\section*{Filling of a wedge: condition and critical exponents}

\textbf{Conventions.} Two planar walls meet along the $y$ axis and form the surface $z=|x|\tan\alpha$, with tilt angle $0<\alpha<\pi/2$ against the horizontal and opening angle $\pi-2\alpha$. The fluid above them is vapour at bulk liquid--vapour coexistence, and gravity is absent. The liquid--vapour tension is $\gamma$, and the contact angle $\theta$ obeys Young's law $\gamma_{wv}=\gamma_{wl}+\gamma\cos\theta$. The height of the meniscus above the apex is $l$, its equilibrium value $l_w$. Energies are free energies per unit length along $y$ unless stated otherwise. The distance from filling is $t=\theta-\alpha>0$. The contact angle is taken to fall smoothly with temperature, with nonzero slope at $T_f$, so that $t\propto T_f-T$. The exponents are defined by
\begin{equation}
l_w\sim (T_f-T)^{-\beta_w},\qquad \xi_y\sim (T_f-T)^{-\nu_y},
\end{equation}
where $\xi_y$ is the correlation length of the meniscus height along the wedge.

\subsection*{Problem 1. The filling condition}
Find the macroscopic free energy of liquid of height $l$ in the wedge, and from it the condition for filling.

\paragraph{Solution.} At coexistence the pressure difference across the meniscus vanishes, so the meniscus has no curvature. The symmetric choice is a horizontal strip of width $2l\cot\alpha$. The liquid covers a length $l/\sin\alpha$ of each wall. The bulk terms of liquid and vapour are equal. Relative to the dry wedge,
\begin{equation}
E_0(l)=2\gamma l\cot\alpha+\frac{2l}{\sin\alpha}(\gamma_{wl}-\gamma_{wv})
=\frac{2\gamma l}{\sin\alpha}(\cos\alpha-\cos\theta).
\label{eq:macro}
\end{equation}
For $\theta>\alpha$ the energy rises with $l$, and macroscopic liquid retracts to the apex. For $\theta<\alpha$ it falls without bound, and the wedge fills. The border is
\begin{equation}
\theta(T_f)=\alpha .
\label{eq:fill}
\end{equation}
Since $\theta(T_f)=\alpha>0$, the planar wall is still partially wet at $T_f$. Expansion of (\ref{eq:macro}) about $\theta=\alpha$ gives
\begin{equation}
E_0(l)=2\gamma t\,l+O(t^2)\,l .
\label{eq:linear}
\end{equation}
The leading coefficient $2\gamma t$ does not depend on $\alpha$.

\subsection*{Problem 2. First integral for a shallow wedge}
Let $\alpha$ and $\theta$ be small. A planar film of thickness $\eta$ has the binding potential $W(\eta)$, with $W(\infty)=0$ and its minimum at $\eta=l_\pi$. Find the lowest energy at fixed apex height $l$, and the equation for $l_w$.

\paragraph{Solution.} At the minimum, $W(l_\pi)=\gamma_{wv}-\gamma_{wl}-\gamma=\gamma(\cos\theta-1)$. To leading order in the angle this is $-\gamma\theta^2/2$. Let $\ell(x)$ be the interface height and $\eta=\ell-\alpha|x|$ the local film thickness. Relative to walls covered by the planar film, and with the small-slope form of the area,
\begin{equation}
H=\int dx\left[\frac{\gamma}{2}\left(\ell'^2-\alpha^2\right)+W(\eta)-W(l_\pi)\right].
\end{equation}
For $x>0$ insert $\ell'=\eta'+\alpha$ and use the symmetry in $x$:
\begin{equation}
H=2\int_0^\infty dx\left[\frac{\gamma}{2}\eta'^2+\gamma\alpha\eta'+\Delta W(\eta)\right],\qquad \Delta W=W+\frac{\gamma\theta^2}{2}.
\end{equation}
The term $\gamma\alpha\eta'$ integrates to $-\gamma\alpha(l-l_\pi)$. For the other two,
\begin{equation}
\frac{\gamma}{2}\eta'^2+\Delta W\ \ge\ |\eta'|\sqrt{2\gamma\,\Delta W},
\end{equation}
with equality for $\eta'=-\sqrt{2\Delta W/\gamma}$, which is the first integral of the Euler--Lagrange equation. The lowest energy at fixed $l$ is therefore
\begin{equation}
U(l)=2\int_{l_\pi}^{l}d\eta\left[\sqrt{\gamma^2\theta^2+2\gamma W(\eta)}-\gamma\alpha\right].
\label{eq:U}
\end{equation}
Setting $U'(l_w)=0$ gives
\begin{equation}
W(l_w)=\frac{\gamma}{2}\left(\alpha^2-\theta^2\right).
\label{eq:first}
\end{equation}
The sign of $U''$ is that of $W'$, so a root on a rising branch of $W$ is a minimum.

\subsection*{Problem 3. Growth of the meniscus without fluctuations}
Let $W$ rise monotonically for $\eta>l_\pi$, with the tail $W=-a\,\eta^{-p}$, $a>0$, $p>1$. Find $l_w$ near filling, and the form of $U(l)$ at large $l$. What changes if $W$ crosses zero at a finite thickness $l_0$ and stays positive beyond it?

\paragraph{Solution.} With the tail, (\ref{eq:first}) gives
\begin{equation}
l_w=\left[\frac{2a}{\gamma(\theta^2-\alpha^2)}\right]^{1/p}\simeq\left[\frac{a}{\gamma\alpha t}\right]^{1/p}.
\label{eq:mf}
\end{equation}
The height diverges continuously as $t^{-1/p}$. For large $l$ expand the root in (\ref{eq:U}) to first order in $W$:
\begin{equation}
U'(l)\simeq 2\gamma(\theta-\alpha)+\frac{2W(l)}{\theta}.
\end{equation}
Put $\theta=\alpha$ in the second term and integrate. Up to a constant,
\begin{equation}
V(l)=2\gamma t\,l+B\,l^{1-p},\qquad B=\frac{2a}{(p-1)\alpha}.
\label{eq:V}
\end{equation}
The linear term is that of (\ref{eq:linear}). The second term pushes the meniscus away from the apex.

If $W$ crosses zero at $l_0$, the root of (\ref{eq:first}) on the rising branch tends to the finite $l_0$ as $t\to0^+$. For $t<0$ the energy $U$ falls without bound at large $l$, so the equilibrium height jumps from a finite value to infinity. Continuous filling within this description thus needs the attractive tail, that is $B>0$.

\subsection*{Problem 4. Breather mode and its Gaussian fluctuations}
In three dimensions let the height vary slowly along the wedge, $l=l(y)$, with a meniscus that is flat across the wedge. Construct the energy functional for tilt $\alpha$ and potential (\ref{eq:V}) with $B>0$. Find $l_w$, $\xi_y$ and the variance of $l$ in the Gaussian approximation, and the values of $p$ for which that approximation is consistent as $t\to0$.

\paragraph{Solution.} A strip of width $2l\cot\alpha$ whose height varies along $y$ has the area $\int dy\,2l\cot\alpha\sqrt{1+l'^2}$. To second order in the gradient the total energy is
\begin{equation}
H_w[l]=\int dy\left[\frac{K}{2}\,l\left(\frac{dl}{dy}\right)^2+V(l)\right],\qquad K=2\gamma\cot\alpha .
\label{eq:breather}
\end{equation}
The stiffness $Kl$ grows with the height, because a higher meniscus is wider. From $V'(l_w)=0$,
\begin{equation}
l_w^{\,p}=\frac{(p-1)B}{2\gamma t},\qquad V''(l_w)=p(p-1)B\,l_w^{-p-1}.
\end{equation}
For $l=l_w+\delta$ the quadratic part of the energy is $\frac12\int dy\,[Kl_w\delta'^2+V''\delta^2]$. A mode of wave number $k$ has the mean square amplitude $k_BT/(Kl_wk^2+V'')$ per unit length, hence
\begin{equation}
\xi_y=\sqrt{\frac{Kl_w}{V''}}=\sqrt{\frac{K\,l_w^{\,p+2}}{p(p-1)B}},
\label{eq:xi}
\end{equation}
\begin{equation}
\langle\delta^2\rangle=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\frac{k_BT}{Kl_wk^2+V''}=\frac{k_BT}{2\sqrt{Kl_wV''}} .
\label{eq:var}
\end{equation}
With $l_w\sim t^{-1/p}$ the length (\ref{eq:xi}) scales as $t^{-(p+2)/(2p)}$. The Gaussian exponents are
\begin{equation}
\beta_w=\frac1p,\qquad \nu_y=\frac12+\frac1p .
\label{eq:mfexp}
\end{equation}
The expansion about $l_w$ is consistent if the spread is small against $l_w$, since $l_w$ is the length on which $Kl$ and $l^{1-p}$ change. From (\ref{eq:var}),
\begin{equation}
\frac{\langle\delta^2\rangle}{l_w^2}=\frac{k_BT}{2\sqrt{p(p-1)KB}}\;l_w^{\,p/2-2}.
\label{eq:ginz}
\end{equation}
This ratio vanishes at filling for $p<4$ and diverges for $p>4$. The exponents (\ref{eq:mfexp}) hold for $1<p<4$.

\subsection*{Problem 5. Filling controlled by fluctuations}
Find $\beta_w$ and $\nu_y$ for $p>4$ from the transfer operator of (\ref{eq:breather}).

\paragraph{Solution.} The variable $s=\frac23l^{3/2}$ turns the gradient term into $\frac K2s'^2$. Give each slice of the path integral the measure $ds$. A short step $\Delta y$ then has the weight
\begin{equation}
\exp\left[-\frac{K(\Delta s)^2}{2k_BT\,\Delta y}-\frac{V\Delta y}{k_BT}\right],
\end{equation}
which is a diffusion kernel times a Boltzmann factor. The transfer operator is $\exp(-\hat H\Delta y/k_BT)$ with
\begin{equation}
\hat H=-\frac{(k_BT)^2}{2K}\frac{d^2}{ds^2}+V\bigl(l(s)\bigr),\qquad \xi_y=\frac{k_BT}{E_1-E_0}.
\label{eq:transfer}
\end{equation}
In a long wedge the lowest state gives the distribution of heights, and $l_w=\langle l\rangle$. Scale the height as $l=\Lambda u$, so that $s=\Lambda^{3/2}x$ with $x=\frac23u^{3/2}$. The kinetic term then has the factor $(k_BT)^2/(K\Lambda^3)$, and the linear potential the factor $2\gamma t\Lambda$. They are equal for
\begin{equation}
\Lambda=\left[\frac{(k_BT)^2}{2\gamma tK}\right]^{1/4}.
\label{eq:Lambda}
\end{equation}
In units of $2\gamma t\Lambda$ the operator becomes
\begin{equation}
\hat h=-\frac12\frac{d^2}{dx^2}+u(x)+g\,u^{1-p},\qquad u=\left(\frac{3x}{2}\right)^{2/3},\quad g=\frac{B\Lambda^{-p}}{2\gamma t}\propto\Lambda^{4-p}.
\label{eq:scaled}
\end{equation}
For $p>4$ the coefficient $g$ vanishes as $t\to0$. The repulsion is proportional to $g\,x^{-2(p-1)/3}$, steeper than $x^{-2}$, so the size of its core shrinks to zero with $g$ and leaves the boundary condition $\psi(0)=0$. The levels $e_n$ of the limiting operator are pure numbers. Hence
\begin{equation}
l_w=\langle u\rangle\Lambda\sim t^{-1/4},\qquad \xi_y=\frac{k_BT}{2\gamma t\Lambda(e_1-e_0)}\sim t^{-3/4}.
\end{equation}
The mean $\langle u\rangle$ follows from the ground level. By the Hellmann--Feynman theorem $l_w=\partial E_0/\partial(2\gamma t)$ with $E_0=2\gamma t\Lambda e_0\propto t^{3/4}$, which gives $\langle u\rangle=\frac34e_0$. The result is
\begin{equation}
\beta_w=\frac14,\qquad \nu_y=\frac34\qquad(p>4),
\label{eq:flexp}
\end{equation}
independent of $p$, $B$ and $\alpha$. At $p=4$ the coefficient $g$ stays constant, and the same powers follow from the scaling with a $g$-dependent spectrum.

The tail exponent $p$ is varied in the plot of $\beta_w$ and $\nu_y$, which depend on no other parameter. Both fall with $p$ in the Gaussian regime and join the constant values $1/4$ and $3/4$ of the fluctuation regime at $p=4$, with a kink but no jump.

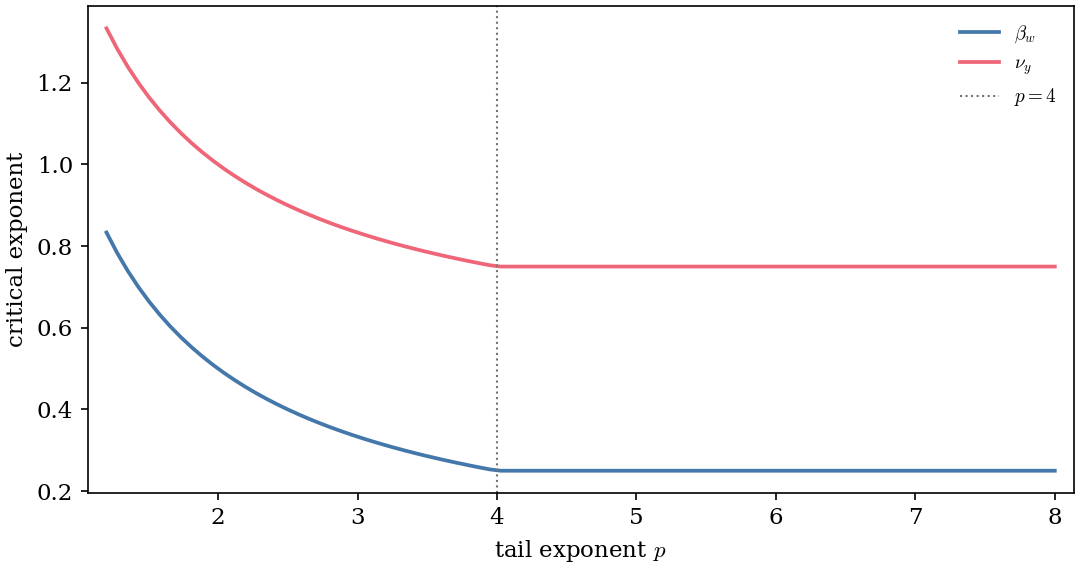

\subsection*{Problem 6. Lennard-Jones fluid in a right-angle corner}
For a right-angle corner $\alpha=45^\circ$, and the small-angle steps of Problems 2 and 3 do not apply. Find the potential $V(l)$ directly for this model: liquid of uniform density $\rho$ fills the corner up to a sharp, flat meniscus, and the vapour is empty. Pairs closer than $\sigma$ are excluded. Beyond $\sigma$ they attract by the Lennard-Jones term $-4\varepsilon(\sigma/r)^6$. The wall has density $\rho_w$ and acts on the fluid with the same $\sigma$ and with depth $\varepsilon_w$. The remaining free energy of the liquid is local. Let $\kappa=\rho_w\varepsilon_w/(\rho\varepsilon)$.

\paragraph{Solution.} \emph{Contact angle.} Put $C=4\varepsilon\sigma^6$. The work per area to separate two liquid half-spaces is
\begin{equation}
2\gamma=C\rho^2\int_{r>\sigma}d^3r\,\frac{\max(0,r_z)}{r^6}=\frac{\pi C\rho^2}{2\sigma^2},\qquad \gamma=\pi\varepsilon\rho^2\sigma^4 .
\label{eq:gamma}
\end{equation}
The work of adhesion to the wall is $\kappa$ times as large. By Young's law it equals $\gamma(1+\cos\theta)$, so
\begin{equation}
\cos\theta=2\kappa-1 .
\label{eq:kappa}
\end{equation}

\emph{Overlap areas.} Use the distances $v_1,v_2\ge0$ from the two walls. The liquid occupies the triangle $v_1+v_2<L$ with $L=\sqrt2\,l$. For a displacement $\mathbf r$ between partners, let $(h_1,h_2)$ be its part in the cross-section. The points of the triangle whose partner at $-\mathbf r$ also lies in the triangle form a similar triangle of leg $L-n$. Those whose partner lies anywhere in the quadrant form one of leg $L-m$. With $x^+=\max(0,x)$,
\begin{equation}
n=h_1^++h_2^++(-h_1-h_2)^+,\qquad m=h_1^++h_2^+ .
\end{equation}
The areas are $\frac12(L-n)^2$ and $\frac12(L-m)^2$, and zero where the leg would be negative. The wall is the complement of the quadrant. Terms proportional to the liquid area belong to the bulk and cancel at coexistence. What remains is
\begin{equation}
E=C\rho^2\int_{r>\sigma}\frac{d^3r}{r^6}\left[\frac{\kappa}{2}(L-m)_+^2-\frac14(L-n)_+^2\right].
\label{eq:E}
\end{equation}

\emph{Radial integral.} Let $\vartheta$ be the angle between $\mathbf r$ and the $y$ axis, and $\varphi$ the azimuth. Then $n=qr$ with $q=\sin\vartheta\,\nu(\varphi)$, and $m=qr$ with $\mu(\varphi)$ in place of $\nu$. For $l\ge\sigma$,
\begin{equation}
\int_\sigma^{L/q}\frac{(L-qr)^2}{2r^4}dr=\frac{L^2}{6\sigma^3}-\frac{qL}{2\sigma^2}+\frac{q^2}{2\sigma}-\frac{q^3}{6L}.
\label{eq:radial}
\end{equation}
The first term is a bulk term and the third a constant.

\emph{Angular integrals.} Over $\vartheta$ use $\int_0^\pi\sin^2\vartheta\,d\vartheta=\pi/2$ and $\int_0^\pi\sin^4\vartheta\,d\vartheta=3\pi/8$. Over a full turn in $\varphi$,
\begin{equation}
\int\nu=4+2\sqrt2,\quad \int\mu=4,\quad \int\nu^3=\frac{20+5\sqrt2}{3},\quad \int\mu^3=\frac{14}{3}.
\label{eq:ang}
\end{equation}
Insert these in (\ref{eq:E}), with $C\rho^2=4\gamma\sigma^2/\pi$. Up to a constant,
\begin{equation}
E=\gamma L\left(2+\sqrt2-4\kappa\right)+\frac{\gamma\sigma^2}{4L}\left(\frac{20+5\sqrt2}{6}-\frac{14\kappa}{3}\right).
\end{equation}
With (\ref{eq:kappa}) and $L=\sqrt2\,l$ this is
\begin{equation}
V(l)=2\gamma l\left(1-\sqrt2\cos\theta\right)+\frac Bl,\qquad
B=\frac{\gamma\sigma^2}{4\sqrt2}\left(\frac{20+5\sqrt2}{6}-\frac{14\kappa}{3}\right).
\label{eq:VLJ}
\end{equation}
The linear term is (\ref{eq:macro}) at $\alpha=\pi/4$. Comparison of $B/l$ with $Bl^{1-p}$ gives $p=2$.

\subsection*{Problem 7. Filling of the right-angle corner}
Use the model of Problem 6 with the breather energy (\ref{eq:breather}). Find the wall strength at filling, the order of the transition and its exponents. Evaluate $l_w$, $\xi_y$ and the relative spread of the height at $t=0.1^\circ$ and $t=0.01^\circ$, for the assumed values $\rho\sigma^3=0.8$ and $k_BT/\varepsilon=0.7$.

\paragraph{Solution.} \emph{Condition.} Filling occurs at $\theta=45^\circ$. By (\ref{eq:kappa}) the wall strength there is
\begin{equation}
\kappa_f=\frac{2+\sqrt2}{4}=0.854.
\end{equation}
If the liquid density falls with temperature at fixed $\rho_w\varepsilon_w$, then $\kappa$ rises and $\theta$ falls, so the corner fills on heating.

\emph{Order.} At $\kappa=\kappa_f$ the amplitude in (\ref{eq:VLJ}) is
\begin{equation}
B_f=\frac{3\sqrt2-2}{24}\,\gamma\sigma^2=0.0934\,\gamma\sigma^2>0 .
\label{eq:Bf}
\end{equation}
For $t>0$ near filling $V$ is convex and has one minimum,
\begin{equation}
l_w=\left[\frac{B}{2\gamma(1-\sqrt2\cos\theta)}\right]^{1/2}\simeq\sigma\left[\frac{3\sqrt2-2}{48\,t}\right]^{1/2},
\label{eq:lw}
\end{equation}
with $t$ in radians. The height diverges continuously, so the filling is critical.

\emph{Exponents.} Since $p=2<4$, (\ref{eq:mfexp}) applies:
\begin{equation}
\beta_w=\frac12,\qquad \nu_y=1 .
\end{equation}

\emph{Lengths and fluctuations.} At $\alpha=\pi/4$ the stiffness constant is $K=2\gamma$. Equations (\ref{eq:xi}) and (\ref{eq:ginz}) become
\begin{equation}
\xi_y=l_w^2\sqrt{\frac{\gamma}{B}},\qquad
\frac{\langle\delta^2\rangle}{l_w^2}=\frac{k_BT}{4\,l_w\sqrt{\gamma B}} .
\end{equation}
From (\ref{eq:gamma}), $\gamma\sigma^2/\varepsilon=\pi(\rho\sigma^3)^2=2.01$. The model then gives

\begin{center}
\begin{tabular}{cccc}
$t$ & $l_w/\sigma$ & $\xi_y/\sigma$ & $\sqrt{\langle\delta^2\rangle}/l_w$\\ \hline
$0.1^\circ$ & 5.19 & 87.7 & 0.234\\
$0.01^\circ$ & 16.4 & 876 & 0.132
\end{tabular}
\end{center}

Between the two rows the local exponents are $0.50$ for $l_w$ and $1.0$ for $\xi_y$, in accord with $\beta_w=1/2$ and $\nu_y=1$. The relative spread falls as $l_w^{-1/2}$ on the approach to filling, which confirms the Gaussian treatment for this corner.